# What a neutron's own charge adds to the nuclear charge radius

A neutron has no net charge, but it does have charge inside it: on balance positive near its centre and negative farther out. Its mean square charge radius $r_n^2$ is therefore negative. Since a nuclear charge radius weights each bit of charge by its squared distance from the nuclear centre, many people expect a neutron's charge to count for more at the edge of a nucleus than in the middle. It doesn't.

The figure tests this in a model with equal numbers of neutrons and protons. Every neutron centre sits at distance $d$ from the nuclear centre, with all directions equally likely, and the neutron's charge follows a simple smooth profile scaled to the rough measured $r_n^2$. Each curve adds up the neutrons' contribution to the mean square charge radius $r_{ch}^2$, from the centre out to radius $R$.

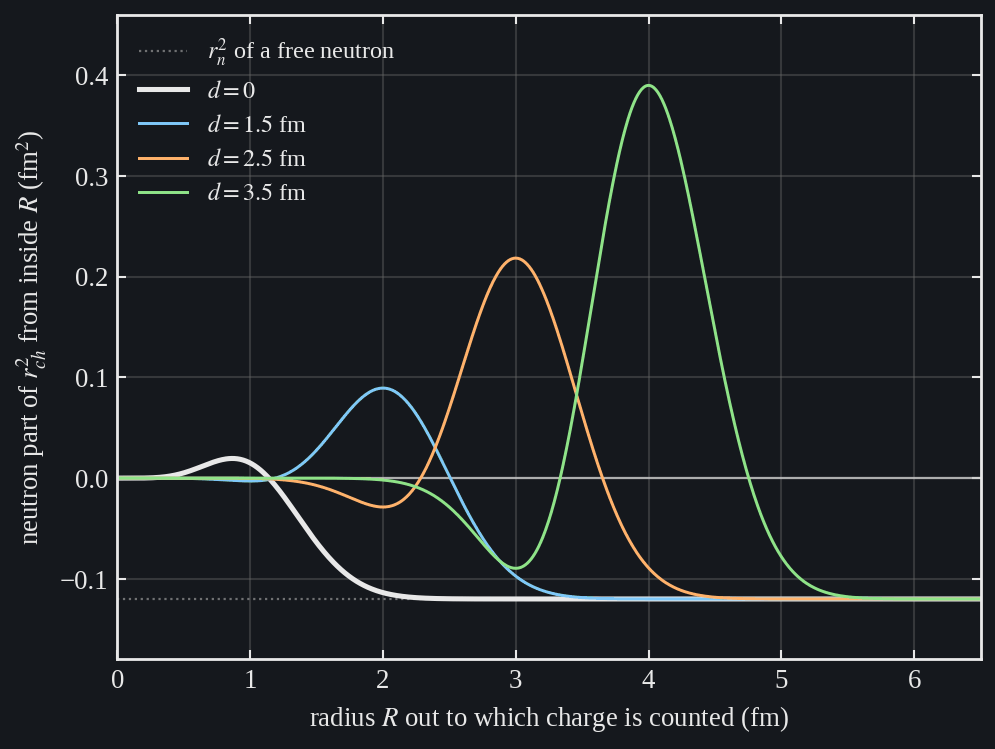

Read the slopes first. Where a curve rises, the shell at that radius holds net positive charge; where it falls, net negative charge. The green curve falls, rises and falls again as $R$ passes through the near side of the neutrons, their middles and their far side.

The expected leverage is really there. From dip to peak, green climbs by about $0.48\ \text{fm}^2$. Dividing by $d^2 = 12.25\ \text{fm}^2$ gives a positive charge of roughly $0.04\,e$ per neutron in that band of radii. Repeat the estimate for orange, with $d^2 = 6.25\ \text{fm}^2$, and nearly the same charge comes out. The climb grows because the same charge is weighted by a larger squared distance.

But the negative charge has moved outward too. Follow all four curves to the right edge, where all the charge has been counted, and compare their heights there with their peaks.

The reason takes one line. Let $\mathbf d$ point from the nuclear centre to a neutron's centre, and $\mathbf y$ from there to a bit of its charge. The squared distance to be weighted is

$$|\mathbf d+\mathbf y|^2 = d^2 + y^2 + 2\,\mathbf d\cdot\mathbf y .$$

The first term multiplies the neutron's total charge, which is zero. The last averages to zero over directions. Only $y^2$ survives, and its charge-weighted sum is $r_n^2$, whatever the value of $d$ and whatever the detailed profile.

This matters for nuclei with a neutron skin or halo. If their charge radius changes as the neutrons spread out, the distance of the neutrons hasn't entered through this term. One route that remains is recoil: distant neutrons make the core move about the common centre of mass, and the protons move with it. Spin-orbit and many-body contributions to the charge, left out here, can also change. A charge radius may thus respond to a halo, but not by weighing the neutrons' own charge at a larger distance.